# How vacancy-scattered heat responds to thickness, disorder, temperature and time

A silicon film contains vacancies at low density. One condition is changed at a time: the film is made thicker, vacancies are added or paired, the crystal is heated, or a heat pulse is watched for longer. What are the sign and size of each response? In the power-law regime, the responses to thickness, vacancy density and time follow from one exponent, set by how the phonon scattering rate depends on frequency.

## Model

Take three acoustic branches with one speed $v$, a Debye cut-off $\omega_D$, isotropic directions and classical occupation. The heat capacity per volume is $C=k_B\omega_D^3/(2\pi^2v^3)$. With $\mu$ the cosine of the angle to the $x$ axis, the heat-capacity-weighted average is

$$\langle f\rangle=\int_0^{\omega_D}\frac{3\omega^2\,d\omega}{\omega_D^3}\int_{-1}^{1}\frac{d\mu}{2}\,f .$$

Scattering follows $1/\tau=A\omega^n$ with $n>3$. Independent point defects in the Rayleigh regime have $n=4$, with $A$ proportional to their density. Write $\ell=v\tau$, and let $\tau_D$ and $\ell_D$ be the values of $\tau$ and $\ell$ at $\omega_D$.

A unit of energy per area is released at $x=0$, $t=0$, shared among the modes as in equilibrium. Let $G$ be the energy of a mode divided by its equilibrium share. After a Fourier transform in $x$ (kernel $e^{-i\xi x}$) and a Laplace transform in $t$ (kernel $e^{-st}$), the Boltzmann equation in the relaxation-time approximation is

$$sG-1+i\xi v\mu G=-\frac{G-h}{\tau},\qquad \left\langle\frac{G-h}{\tau}\right\rangle=0 .$$

Here $h$ is $C$ times the temperature rise, and the second equation conserves energy in collisions.

## The exponent

Solving for $G$ and inserting it into the conservation law gives

$$h=\frac{\left\langle (1+s\tau+i\xi\ell\mu)^{-1}\right\rangle}{\left\langle (s+i\xi v\mu)(1+s\tau+i\xi\ell\mu)^{-1}\right\rangle}.$$

Consider small $\xi$, with $s$ of the order of the decay rate sought. If that rate falls faster than $|\xi|$, then $s\tau$ is small beside $1+|\xi|\ell$ and drops out of the leading term. This leaves $h=1/(s+\psi)$, so the temperature propagator is $e^{-t\psi(\xi)}$ with

$$\psi(\xi)\simeq\left\langle\frac{\xi^2v\ell\mu^2}{1+\xi^2\ell^2\mu^2}\right\rangle .$$

For $|\xi|\ell_D\ll1$ the frequency integral may run to infinity. Substituting $A\omega^n=v|\xi\mu|u$ turns it into a multiple of $\int_0^\infty u^{3/n}/(1+u^2)\,du=\pi/[2\cos(3\pi/2n)]$. The result is

$$\psi(\xi)=\frac{\pi(\alpha-1)}{2(1+\alpha)\sin(\pi\alpha/2)}\,\frac{v}{\ell_D}\,(\ell_D|\xi|)^{\alpha},\qquad \alpha=1+\frac3n .$$

Since $1<\alpha<2$, the rate does fall faster than $|\xi|$, as was supposed. For vacancies $\alpha=7/4$.

**Mean square displacement.** The function $e^{-t\psi}$ with $\psi\propto|\xi|^\alpha$ has no finite second moment, so the limit $\xi\to0$ must be taken first, at fixed $s$. To first order in $\xi$,

$$G=\frac1s-\frac{i\xi v\mu}{s(s+1/\tau)} .$$

Averaging the Boltzmann equation then gives the total energy $\langle G\rangle$ to order $\xi^2$. The second moment $M(t)$ of the energy density therefore obeys

$$\frac{d^2M}{dt^2}=2\left\langle v^2\mu^2e^{-t/\tau}\right\rangle,\qquad M(0)=M'(0)=0 .$$

For $t\gg\tau_D$ the average equals $\tfrac13v^2\Gamma(\alpha)(\tau_D/t)^{\alpha-1}$, and two integrations give

$$M(t)=\frac{2v^2\,\Gamma(\alpha)}{3(3-\alpha)(2-\alpha)}\,\tau_D^{\alpha-1}\,t^{3-\alpha}.$$

**Film conductivity.** Model a film of thickness $L$ between absorbing contacts by adding the rate $4v/(3L)$ to every mode:

$$\kappa(L)=\frac{Cv^2}{\omega_D^3}\int_0^{\omega_D}\frac{\omega^2\,d\omega}{1/\tau+4v/(3L)} .$$

For $L\gg\ell_D$ the upper limit may again go to infinity, and

$$\kappa(L)=\frac{Cv\ell_D}{3}\,\frac{\pi(\alpha-1)}{\sin[\pi(\alpha-1)]}\left(\frac{3L}{4\ell_D}\right)^{2-\alpha}\propto A^{-3/n}L^{1-3/n}.$$

## Truncation of the long flights

Let phonon–phonon scattering add a rate $B\omega^2$, with $B$ proportional to absolute temperature. For vacancies, $1/\tau=A\omega^4+B\omega^2$. The second term dominates at low frequency and shortens the longest flights. With the upper limit at infinity the film integral is elementary:

$$\kappa(L)=\frac{\kappa_\infty}{\sqrt{1+r}},\qquad r=\sqrt{\frac{L_x}{L}},\qquad \kappa_\infty=\frac{k_B}{4\pi v\sqrt{AB}},\qquad L_x=\frac{16vA}{3B^2}.$$

For $L\ll L_x$ this gives $\kappa\propto L^{1/4}$. For $L\gg L_x$ the thickness drops out and Fourier conduction returns. The pulse does the same: $\langle v^2\mu^2\tau\rangle$ is now finite, so $\psi\propto\xi^2$ as $\xi\to0$ and $M\propto t$ at long times.

Logarithmic derivatives give the response to small changes:

$$\frac{\partial\ln\kappa}{\partial\ln L}=\frac{r}{4(1+r)},\quad
\frac{\partial\ln\kappa}{\partial\ln A}=-\frac12-\frac{r}{4(1+r)},\quad
\frac{\partial\ln\kappa}{\partial\ln B}=-\frac{1}{2(1+r)} .$$

## Predictions by reasoning

Phonons with $\ell=L$ have frequency $\omega_L=(v/AL)^{1/4}$. Below $\omega_L$ the film limits the flights to about $L$. Above it, vacancies do, and the contributions fall off as $\omega^{-2}$. The heat is therefore carried by modes in a frequency range that scales with $\omega_L$. Their number scales as $\omega_L^3$ and their flight length as $L$, so $\kappa\propto\omega_L^3L\propto A^{-3/4}L^{1/4}$.

1. **Double the thickness.** Flights lengthen, but $\omega_L$ falls and fewer modes use the added length. The conductivity rises by the modest factor $2^{1/4}$.

2. **Double the vacancy density.** The conductivity falls, but by less than half. Modes limited by the film do not feel the added vacancies, and the factor is $2^{-3/4}$.

3. **Pair the vacancies without adding any.** Let each pair act as one point scatterer with twice the amplitude. Its scattering strength is four times that of one vacancy, while the number of scatterers is halved. Thus $A$ doubles, and the conductivity falls exactly as in case 2.

4. **Double both thickness and vacancy density.** The two factors multiply to $2^{-1/2}$. The ratio $L_x/L$ does not change, so the formula with truncation gives the same factor.

5. **Heat the crystal.** For $L\ll L_x$ the film and the vacancies limit the flights, and neither rate depends on temperature. The conductivity hardly changes. For $L\gg L_x$ it falls as $T^{-1/2}$. The length $L_x$ itself shrinks as $T^{-2}$, so heating narrows the range of thickness in which the fractional law holds.

6. **Wait twice as long after a pulse.** The mean square displacement grows by $2^{5/4}$, or 2.38, where Fourier diffusion gives 2.

7. **Halve the period of a temperature grating.** Its decay rate $\psi$ rises by $2^{7/4}$, or 3.36, where Fourier diffusion gives 4.

## Predictions by calculation

The compiled Debye temperature of silicon, 645 K (Råsander 2015), sets $\omega_D=k_B\Theta_D/\hbar=$ 8.44 × 10¹³ rad/s. The speed is assumed to be 6000 m/s. Without vacancies and for a thick crystal, the model gives $\kappa_0=k_B\omega_D/(2\pi^2vB)$. Equating this to the compiled 130 W/(m K) (Ioffe Institute) fixes $B=$ 7.57 × 10⁻¹⁷ s at the starting temperature. The vacancy coefficient is assumed to be $A=$ 4 × 10⁻⁴³ s³.

These values give $\ell_D=$ 0.295 nm and $L_x=$ 2230 nm. A film of 100 nm lies between the two lengths and has $r=$ 4.72. Its conductivity from the closed formula is 13.9 W/(m K), against $\kappa_\infty=$ 33.3 W/(m K).

To keep the Debye cut-off, set $x=\omega/\omega_D$, $b=B/(A\omega_D^2)$ and $q=4\ell_D/(3L)$:

$$\kappa(L)=\frac{k_B}{2\pi^2vA\omega_D}\int_0^1\frac{x^2\,dx}{x^4+bx^2+q}.$$

This gives 10.5 W/(m K), which is 24.6 percent below the closed formula. The table lists the factor by which $\kappa$ changes.

| Change | Power law | With truncation | With truncation and cut-off |
|---|---|---|---|
| $L$ doubled | 1.19 | 1.15 | 1.20 |
| $A$ doubled, by adding or pairing vacancies | 0.595 | 0.610 | 0.646 |
| $L$ and $A$ both doubled | 0.707 | 0.707 | 0.774 |
| Absolute temperature times 1.5 | 1 | 0.959 | 0.947 |

Each sign agrees with the reasoning. Truncation weakens the response to thickness and to vacancies, as the logarithmic derivatives require. The cut-off removes modes above $\omega_D$, whose contribution is nearly independent of $L$ and nearly proportional to $1/A$. What remains therefore depends more on thickness and less on vacancy density.

How does the conductivity pass from the power law to Fourier conduction as the film is made thicker? It is plotted against $L$ with $v=$ 6000 m/s, $A=$ 4 × 10⁻⁴³ s³ and $B=$ 7.57 × 10⁻¹⁷ s held fixed. The power law crosses $\kappa_\infty$ at $L_x$ and keeps rising, while the two curves with truncation bend over gradually and level off, the one with the cut-off slightly below $\kappa_\infty$.

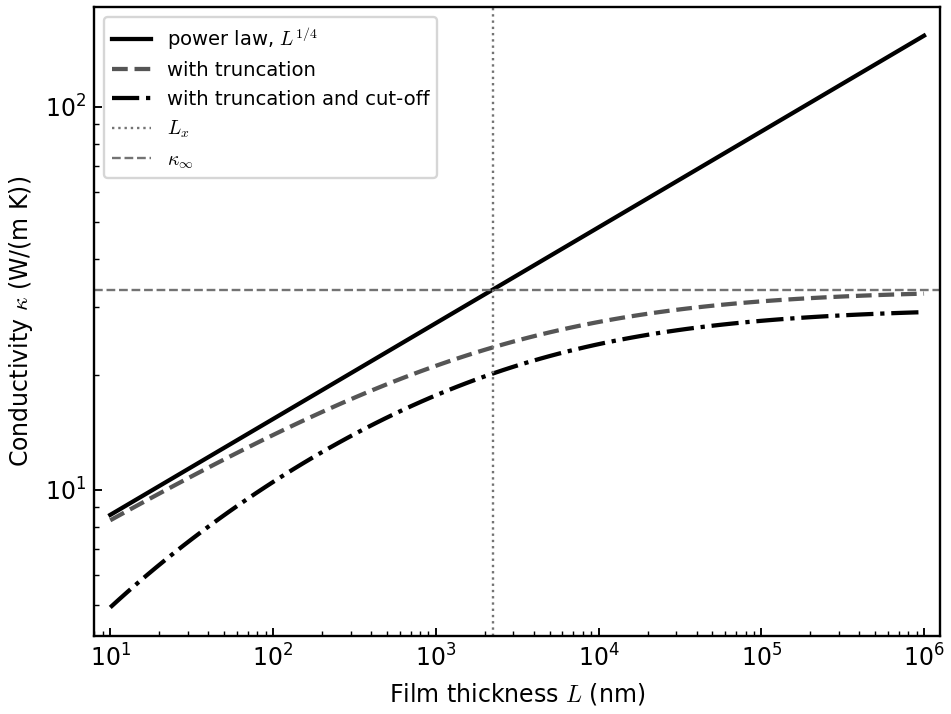

For the pulse, integrating the equation for $M$ twice gives

$$M(t)=\frac{2v^2t^2}{3}\int_0^1(1-y)\int_0^13x^2e^{-(x^4+bx^2)\,ty/\tau_D}\,dx\,dy .$$

At 10 ps the root-mean-square displacement along $x$ is 9.38 nm. Doubling the time multiplies $M$ by 2.45. The factor exceeds 2 because $M$ starts from zero with zero slope and has a positive second derivative.

## A compensation that can fail

How much thicker must the film be to recover the conductivity lost when $A$ doubles? The power law $A^{-3/4}L^{1/4}$ answers: eight times. With truncation, equating the closed formulas before and after the change gives

$$\frac{L'}{L}=8\left(\frac{r}{r-1}\right)^2,\qquad r>1 .$$

For the film above, the closed formula, which leaves out the cut-off, gives a factor of 12.9. In the same formula the required thickness diverges as $L$ approaches $L_x$ and $r$ approaches 1, and for $L\ge L_x$ no finite thickness restores the conductivity: the long flights that a thicker film would admit are already cut short by phonon–phonon scattering.